# The Wien assumption in the NETD of a well-limited pixel

The noise-equivalent temperature difference (NETD) is the scene temperature change whose signal equals the rms noise. For a mean count of $N$ electrons with standard deviation $\sigma_N$,

$$\mathrm{NETD}=\frac{\sigma_N}{N\,C},\qquad C=\frac{d\ln N}{dT}.$$

With $x=hc/(\lambda k_B T)$, the Wien regime $x\gg1$ gives $C=x/T$ and $\sigma_N=\sqrt N$, so

$$\mathrm{NETD}_W=\frac{T}{x\sqrt N}=\frac{\lambda k_B T^2}{hc\,\sqrt N}.$$

This page drops the Wien assumption and keeps the other premises:

- The scene is a blackbody, and all counted electrons come from it.
- The band is narrow, so one value of $x$ serves for all of it.
- Photon statistics are the sole noise source.
- The pixel collects a fixed number $M$ of radiation modes per frame, independent of $T$. Each photon yields one electron with probability $\eta$, independently of the others.

## Where the assumption enters

A mode holds on average $\bar n=1/(e^x-1)$ photons, so $N=M\eta\bar n$. The Wien regime means $\bar n\ll1$, and this is used twice.

**In the contrast.** Since $M$ and $\eta$ do not depend on $T$,

$$C=\frac{d\ln\bar n}{dT}=\frac{x}{T}\,(1+\bar n).$$

Wien's form drops the $\bar n$ in the bracket.

**In the noise.** The photon number of a thermal mode has variance $\bar n+\bar n^2$. Random conversion into electrons gives, per mode,

$$\eta^2(\bar n+\bar n^2)+\eta(1-\eta)\bar n=\eta\bar n+\eta^2\bar n^2.$$

Summed over $M$ independent modes, this is $\sigma_N^2=N(1+\eta\bar n)$. Shot noise is the first term; the second is photon bunching.

## The first correction

Both changes together, at the same stored charge $N$, give

$$\mathrm{NETD}=\mathrm{NETD}_W\,\frac{\sqrt{1+\eta\bar n}}{1+\bar n}.$$

To first order in $\bar n$,

$$\frac{\mathrm{NETD}}{\mathrm{NETD}_W}\approx1-\left(1-\frac{\eta}{2}\right)\bar n,$$

where $\bar n$ may be replaced by $e^{-x}$ at this order. The contrast gain lowers the NETD by the fraction $\bar n$, and bunching gives back $\eta\bar n/2$. Because $\eta\le1$, we have $1+\eta\bar n<(1+\bar n)^2$, so the Wien formula overestimates the NETD under these premises.

## Size for the HgCdTe pixel

Take a model HgCdTe pixel at 9 µm with $N=$ 3 × 10⁷ stored electrons. The scene temperature, 300 K, and the conversion probability, $\eta=$ 0.7, are assumed.

| Quantity | Value |
|---|---|
| $x$ | 5.33 |
| $\bar n$ | 0.00487 |
| $\mathrm{NETD}_W$ | 10.3 mK |
| Contrast part of the correction | −0.49 % |
| Bunching part of the correction | +0.17 % |
| Total first correction | −0.32 % |
| Change in NETD | −33 µK |

The total correction is below one percent, so the Wien formula suffices for this model pixel at that accuracy.

$x$ is varied in the plot at fixed $\eta=$ 0.7, and the curves give $\mathrm{NETD}/\mathrm{NETD}_W$ at equal stored charge: the full ratio, its first-order form in $\bar n$, and the ratio $1/(1+\bar n)$ with only the contrast corrected. At the model pixel's $x=$ 5.33 all three lie close to the Wien value of 1. Toward smaller $x$ they fall away from it and separate, with the full ratio staying highest and the contrast-only curve lowest.

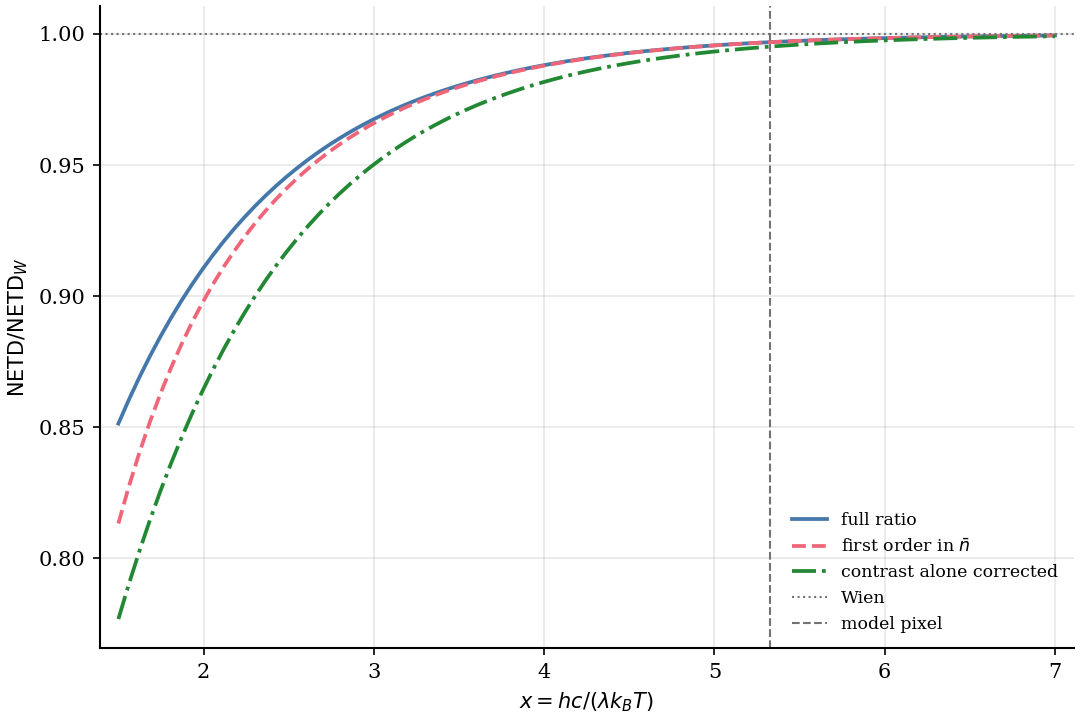

If you do need the correction, change contrast and noise together. Correcting the contrast alone gives $-\bar n$, which is too large in magnitude by the factor $1/(1-\eta/2)=$ 1.54.